# Office hours: the conductivity peak of a broadened Landau level

**Lecturer:** Here is the problem.

> **Problem.** A model of an AlAs quantum well holds two-dimensional electrons in one valley and one spin state. The valley is elliptic in the plane, with assumed masses $m_x$ = 1.0 $m_e$ and $m_y$ = 0.2 $m_e$ along its principal axes. Weak short-range disorder gives an assumed zero-field lifetime $\tau$ = 10 ps, and it changes neither spin nor valley. A perpendicular field $B$ = 5 T is applied at zero temperature. The Fermi energy lies in the Landau level $N$ = 2. Use the self-consistent Born approximation to leading order in level width over level spacing.
>
> (a) Find the level's half-width $\Gamma$ and the peak of its density of states.
> (b) Find $\sigma_{xx}$ and $\sigma_{yy}$ at half filling of the level.
> (c) Find the Fermi energy and $\sigma_{xx}$ when the fraction $f$ = 0.25 of the level is filled.
> (d) Repeat (a) and (b) with the lifetime halved.

The masses and the lifetime are assumed, so the answers belong to the model.

## The level and its width

**Student:** Does an elliptic valley still have equally spaced Landau levels?

**Lecturer:** Yes. The electron has charge $-e$ and kinetic momentum $\boldsymbol\pi=\mathbf p+e\mathbf A$, so

$$H_0=\frac{\pi_x^2}{2m_x}+\frac{\pi_y^2}{2m_y},\qquad [\pi_x,\pi_y]=-i\hbar eB .$$

With $m_c=\sqrt{m_xm_y}$ and $\omega_c=eB/m_c$, write

$$\pi_x=\sqrt{\frac{m_x\hbar\omega_c}{2}}\,(a+a^\dagger),\qquad \pi_y=i\sqrt{\frac{m_y\hbar\omega_c}{2}}\,(a-a^\dagger).$$

The commutator then requires $[a,a^\dagger]=1$, and $H_0=\hbar\omega_c(a^\dagger a+\tfrac12)$. The levels are $E_N=\hbar\omega_c(N+\tfrac12)$.

For our data $m_c$ = 0.447 $m_e$ and $\hbar\omega_c$ = 1.29 meV. The magnetic length $\ell=\sqrt{\hbar/(eB)}$ is 11.5 nm.

**Student:** And the number of states per level? Does the ellipse change that?

**Lecturer:** No. In Landau gauge the states of level $N$ are normalised oscillator functions centred at $X=-k\ell^2$. Summing their densities at a fixed point means integrating over $dk/2\pi=dX/(2\pi\ell^2)$ in magnitude. The normalisation then gives

$$P_N(\mathbf r,\mathbf r)=\frac{1}{2\pi\ell^2},$$

where $P_N$ projects on level $N$. The masses affect the shape of the oscillator function, but not its norm.

**Student:** Now the disorder. You gave me a lifetime, not a potential.

**Lecturer:** Take a random potential with zero mean and

$$\langle V(\mathbf r)V(\mathbf r')\rangle=W\,\delta(\mathbf r-\mathbf r').$$

At zero field the states below energy $E$ fill an ellipse in momentum space. Its area gives the density of states $D_0=m_c/(2\pi\hbar^2)$ for one spin and valley. The golden rule fixes $W$:

$$\frac{\hbar}{\tau}=2\pi WD_0=\frac{Wm_c}{\hbar^2}.$$

This gives $\hbar/\tau$ = 0.0658 meV and $W$ = 11.2 meV² nm².

**Student:** Then why isn't $\hbar/\tau$ the width of the Landau level? You have just computed a scattering rate.

**Lecturer:** That rate used the zero-field density of final states. In the field, the final states are in the broadened level itself, so its width must be found self-consistently. The self-consistent Born approximation keeps the disorder correlations that do not cross and puts the averaged Green function $G$ inside the self-energy:

$$\Sigma(\mathbf r,\mathbf r';E)=W\,\delta(\mathbf r-\mathbf r')\,G(\mathbf r,\mathbf r;E).$$

Magnetic translation symmetry makes $G(\mathbf r,\mathbf r;E)$ independent of position. Hence $\Sigma$ is one number, common to all levels:

$$\Sigma=\frac{W}{2\pi\ell^2}\sum_{N'}G_{N'},\qquad G_{N'}=\frac{1}{E-E_{N'}-\Sigma}.$$

**Student:** An infinite sum of terms like $1/E_{N'}$ diverges. Are you going to hide that?

**Lecturer:** I impose a fixed upper cutoff on the levels. Define

$$\Gamma^2=\frac{4W}{2\pi\ell^2}.$$

For $E$ within about $\Gamma$ of $E_N$, the term from level $N$ is of order $\Gamma$. Each other term is of order $\Gamma^2/(\hbar\omega_c)$. At fixed cutoff their sum is therefore smaller by a factor of order $\Gamma/(\hbar\omega_c)$, and it drops out at leading order.

Substitute $W=\hbar^3/(m_c\tau)$ and use $\hbar^2/(m_c\ell^2)=\hbar\omega_c$:

$$\boxed{\Gamma^2=\frac{2}{\pi}\,\hbar\omega_c\,\frac{\hbar}{\tau}}$$

Both factors on the right are energies, so $\Gamma$ is an energy. Its value is 0.233 meV.

**Student:** So the half-width is larger than $\hbar/\tau$. Do neighbouring levels still stay apart?

**Lecturer:** Their centres are $\hbar\omega_c$ apart, and each will turn out to extend $\Gamma$ to either side. The gap condition is $2\Gamma<\hbar\omega_c$. Here $2\Gamma$ = 0.466 meV, so the condition holds. The expansion parameter is $\Gamma/(\hbar\omega_c)$ = 0.180.

## Why the level has edges

**Student:** I would have drawn a Lorentzian. Where do edges come from?

**Lecturer:** A Lorentzian needs a constant imaginary self-energy. Ours follows the density of states. With $\varepsilon=E-E_N$, the one-level equation is

$$G_N=\frac{1}{\varepsilon-\tfrac14\Gamma^2G_N}
\quad\Longrightarrow\quad
\tfrac14\Gamma^2G_N^2-\varepsilon G_N+1=0 .$$

Let $u=\varepsilon/\Gamma$. For $|u|<1$ the roots are complex. The retarded function has a negative imaginary part, which selects

$$G_N=\frac{2}{\Gamma}\left(u-i\sqrt{1-u^2}\right).$$

For $|u|>1$ both roots are real, and the one that tends to $1/\varepsilon$ far away is the physical one. There the imaginary part vanishes, and so does the density of states.

The spectral function of one state is

$$A_N=-\frac1\pi\,\mathrm{Im}\,G_N=\frac{2}{\pi\Gamma}\sqrt{1-u^2},$$

and multiplication by the states per area gives

$$\boxed{D(E)=\frac{1}{2\pi\ell^2}\,\frac{2}{\pi\Gamma}\sqrt{1-\left(\frac{E-E_N}{\Gamma}\right)^2}}$$

The integral of $A_N$ over energy is 1, so no states have been lost. At the centre $D=1/(\pi^2\ell^2\Gamma)$, which is 3.30 × 10¹¹ meV⁻¹ cm⁻².

**Student:** You dropped crossed correlations. Can you check the width without that approximation?

**Lecturer:** We can check the second moment. Project the disorder on level $N$ and average its square per state. With sample area $S$,

$$\frac{\langle\mathrm{Tr}\,(P_NVP_N)^2\rangle}{\mathrm{Tr}\,P_N}
=\frac{W S\,(2\pi\ell^2)^{-2}}{S\,(2\pi\ell^2)^{-1}}
=\frac{W}{2\pi\ell^2}=\frac{\Gamma^2}{4}.$$

This calculation omits no disorder correlation. The semi-ellipse has

$$\int\varepsilon^2A_N\,d\varepsilon=\frac{\Gamma^2}{4}$$

as well. The approximation therefore reproduces the variance of the projected level.

## The conductivity

**Student:** Now I have a real objection. The velocity changes $N$ by one. If the Fermi energy sits inside a single separated level, the velocity has no matrix element within that level. Shouldn't $\sigma_{xx}$ vanish?

**Lecturer:** It would if the spectral functions of the neighbouring levels vanished there. They do not, because $\Sigma$ is common to all levels. Start from the zero-temperature Kubo–Greenwood formula for one spin and valley:

$$\sigma_{xx}=\frac{\pi\hbar e^2}{S}\left\langle\mathrm{Tr}\left[v_x\,\delta(E_F-H)\,v_x\,\delta(E_F-H)\right]\right\rangle .$$

**Student:** The average of a product isn't the product of averages.

**Lecturer:** In the approximation that matches our self-energy, the difference is a ladder of correlations between the two Green functions. Its first rung contains $\langle\mathbf r|Gv_xG|\mathbf r\rangle$, a sum of terms $\langle\mathbf r|P_Mv_xP_{M'}|\mathbf r\rangle$. Each term is independent of $\mathbf r$ by magnetic translation symmetry. Multiplied by the area it equals

$$\mathrm{Tr}(P_Mv_xP_{M'})=\mathrm{Tr}(v_xP_{M'}P_M).$$

For $M\ne M'$ the projectors multiply to zero. For $M=M'$ the velocity has no diagonal element. The rung vanishes, and the whole ladder correction with it.

We may therefore replace each delta function by its averaged spectral function:

$$\sigma_{xx}=\frac{\pi\hbar e^2}{2\pi\ell^2}\sum_{M,M'}|\langle M|v_x|M'\rangle|^2A_MA_{M'} .$$

From $v_x=\pi_x/m_x$,

$$|\langle M+1|v_x|M\rangle|^2=\frac{\hbar\omega_c}{2m_x}(M+1).$$

**Student:** And the neighbours' spectral functions?

**Lecturer:** To leading order their energy denominators are $\mp\hbar\omega_c$. Expanding in the imaginary self-energy gives

$$\mathrm{Im}\,G_{N\pm1}=\frac{\mathrm{Im}\,\Sigma}{(\hbar\omega_c)^2},\qquad
\mathrm{Im}\,\Sigma=\frac{\Gamma^2}{4}\,\mathrm{Im}\,G_N ,$$

and therefore

$$A_{N\pm1}=\frac{\Gamma^2}{4(\hbar\omega_c)^2}A_N .$$

Pairs of levels that do not include $N$ are smaller by two further powers of $\Gamma/(\hbar\omega_c)$. The pairs that remain are $(N,N+1)$ and $(N,N-1)$, each counted in both orders:

$$\sigma_{xx}=\frac{\hbar e^2}{2\ell^2}\cdot2\cdot\frac{\hbar\omega_c}{2m_x}\,(N+1+N)\,
\frac{\Gamma^2}{4(\hbar\omega_c)^2}\,A_N^2 .$$

Insert $A_N^2=4(1-u^2)/(\pi^2\Gamma^2)$ and $\hbar^2/\ell^2=m_c\hbar\omega_c$. The width cancels:

$$\boxed{\sigma_{xx}=\frac{e^2}{\pi^2\hbar}\left(N+\frac12\right)\sqrt{\frac{m_y}{m_x}}\,(1-u^2)}$$

**Student:** I was told the peak is $(e^2/\pi^2\hbar)(N+\tfrac12)$ per spin and valley. You have an extra square root.

**Lecturer:** The formula you were told assumes $m_x=m_y$. In an elliptic valley the factor is $m_c/m_x=\sqrt{m_y/m_x}$. For $\sigma_{yy}$ exchange the masses. The geometric mean of the two peaks is then

$$\sqrt{\sigma_{xx}\sigma_{yy}}=\frac{e^2}{\pi^2\hbar}\left(N+\frac12\right),$$

which depends on neither mass.

**Student:** Numbers, then. Where is half filling?

**Lecturer:** The semi-ellipse is symmetric, so half filling puts $E_F$ at its centre, $u=0$. The levels below are full, so the density is $(N+\tfrac12)/(2\pi\ell^2)$ = 3.02 × 10¹¹ cm⁻². The geometric mean is 6.17 × 10⁻⁵ S, and

- $\sigma_{xx}$ = 2.76 × 10⁻⁵ S;
- $\sigma_{yy}$ = 1.38 × 10⁻⁴ S.

These are sheet conductivities, so their unit is the siemens.

**Student:** Suppose a second valley, turned by a right angle, is filled in the same way. Do I just double $\sigma_{xx}$?

**Lecturer:** You add the valleys, but their contributions differ. Let the two valley minima have the same energy. The second valley has the same $m_c$, so with the same disorder its levels coincide with those of the first. Along $x$ it contributes what we called $\sigma_{yy}$. The total is 1.65 × 10⁻⁴ S along either axis. Doubling the first valley's $\sigma_{xx}$ would give 5.51 × 10⁻⁵ S.

## Away from the centre

**Student:** For part (c), can I put $u=-f$, or something linear like that?

**Lecturer:** The density of states is curved, so integrate it. The filled fraction of the level is

$$f=\int_{-1}^{u}\frac2\pi\sqrt{1-t^2}\,dt
=\frac12+\frac1\pi\left(u\sqrt{1-u^2}+\arcsin u\right).$$

For $f$ = 0.25 the numerical root is $u$ = −0.404. Hence $E_F-E_N=u\Gamma$ = −0.0941 meV, below the centre. The factor $1-u^2$ is 0.837, so $\sigma_{xx}$ = 2.31 × 10⁻⁵ S.

## More disorder, same peak

**Student:** Part (d) still bothers me. You halve the lifetime and claim the peak stays put. How can more scattering not change the conductivity?

**Lecturer:** Split the conductivity with the Einstein relation, $\sigma_{xx}=e^2D(E_F)\mathcal D_x$, where $\mathcal D_x$ is the diffusivity along $x$. At the centre,

$$D=\frac{1}{\pi^2\ell^2\Gamma},\qquad
\mathcal D_x=\sqrt{\frac{m_y}{m_x}}\left(N+\frac12\right)\frac{\ell^2\Gamma}{\hbar}.$$

Stronger disorder spreads the states over a wider energy range, which lowers $D$ as $1/\Gamma$. It also makes the electron diffuse faster across the field, with $\mathcal D_x$ proportional to $\Gamma$. The product has no $\Gamma$ left.

**Student:** So scattering helps the electron move?

**Lecturer:** Within this level, yes: $\mathcal D_x$ grows with $\Gamma$. Halving $\tau$ multiplies $\Gamma$ by $\sqrt2$. The expansion parameter $\Gamma/(\hbar\omega_c)$ rises to 0.254, and the same leading-order formulas give:

| Quantity at the level centre | lifetime $\tau$ | lifetime $\tau/2$ |
|---|---|---|
| $\Gamma$ (meV) | 0.233 | 0.329 |
| $D$ (meV⁻¹ cm⁻²) | 3.30 × 10¹¹ | 2.34 × 10¹¹ |
| $\mathcal D_x$ (cm²/s) | 0.521 | 0.736 |
| $\sigma_{xx}$ (S) | 2.76 × 10⁻⁵ | 2.76 × 10⁻⁵ |
| $\sigma_{yy}$ (S) | 1.38 × 10⁻⁴ | 1.38 × 10⁻⁴ |

**Student:** Then I could make the disorder as strong as I like and keep the peak?

**Lecturer:** Not by this derivation. It used $\Gamma\ll\hbar\omega_c$ when it dropped the other levels from $\Sigma$ and when it set the neighbours' denominators to $\mp\hbar\omega_c$. Since

$$\frac{\Gamma}{\hbar\omega_c}=\sqrt{\frac{2}{\pi\omega_c\tau}},$$

the premise is $\omega_c\tau\gg1$. Here $\omega_c\tau$ is 19.7 for the original lifetime and 9.83 for the halved one. Within that premise, the peak depends on the level index and the mass ratio, while the disorder strength sets the width.

Halving the lifetime from 10 ps to 5 ps widens the conductivity peak but leaves its height unchanged. The figure shows the leading-order $\sigma_{xx}$ against $E_F-E_N$ for both lifetimes, with $B$ = 5 T, $N$ = 2, $m_x$ = 1.0 $m_e$ and $m_y$ = 0.2 $m_e$ held fixed. Away from the centre, the shorter lifetime gives the larger conductivity until both curves have reached zero.

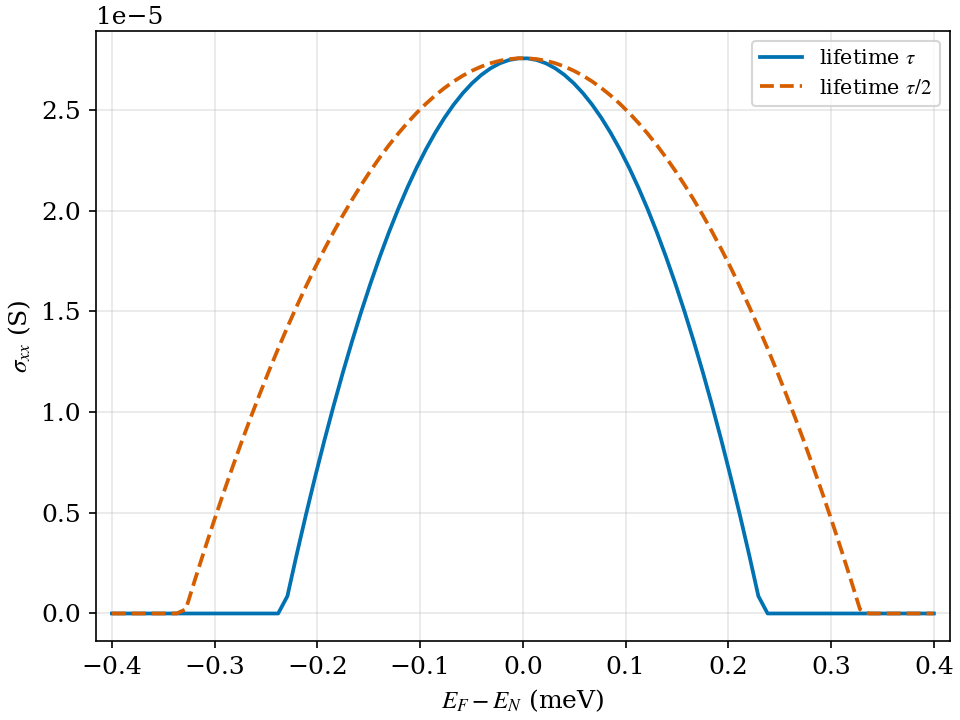

